Put a point charge $q$ in a cubic cell of side $L$, repeated periodically over a uniform neutralizing background. In a model linear, isotropic host with static dielectric constant $\varepsilon_0$ and screening length $1/\kappa$, two unit charges interact (Gaussian units) as

$$\frac{1}{\varepsilon_0 r}+\Big(1-\frac1{\varepsilon_0}\Big)\frac{e^{-\kappa r}}{r}.$$

The Coulomb part shifts the energy by $-\alpha q^2/(2\varepsilon_0L)$, with $\alpha=2.837$ for this lattice. The short-range part adds its images and subtracts its background, whose integral is $4\pi/\kappa^2$. With $x=\kappa L$ and image distances $n$ in units of $L$, the shift divided by $-\alpha q^2/(2L)$ is

$$y=\frac1{\varepsilon_0}+\frac{1-1/\varepsilon_0}{\alpha}\Big[\frac{4\pi}{x^2}-\sum_{n\neq0}\frac{e^{-xn}}{n}\Big].$$

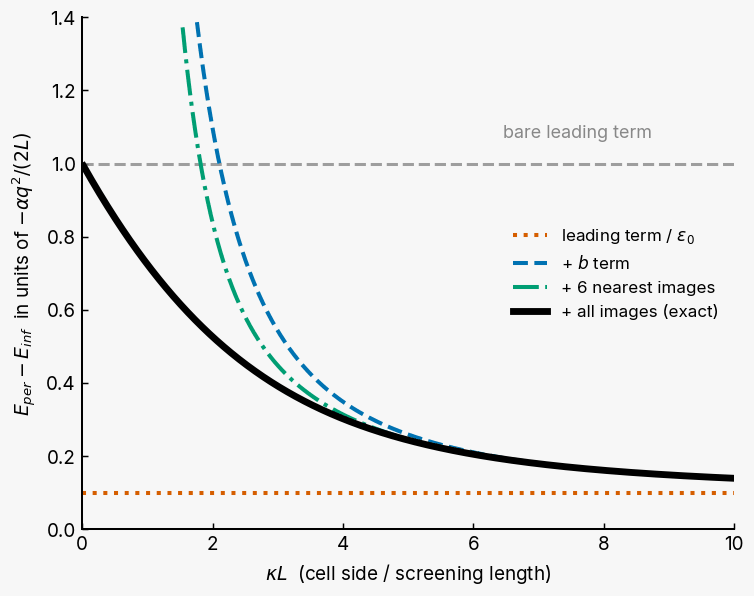

The dotted line is the first term; its height gives $\varepsilon_0$. The background ($b$ term) lifts it to the blue curve, six neighbours lower that to the green, and all remaining images give the black.

Now a test. Without images, $y=1$ requires $x=\sqrt{4\pi/\alpha}\approx2.1$, whatever $\varepsilon_0$ is. Blue crosses grey there.

From that crossing, drop to black. The gap is the error left after correcting with the blue formula; black's height is the error before correcting. Compare the two lengths: at two screening lengths per cell, the correction gains almost nothing.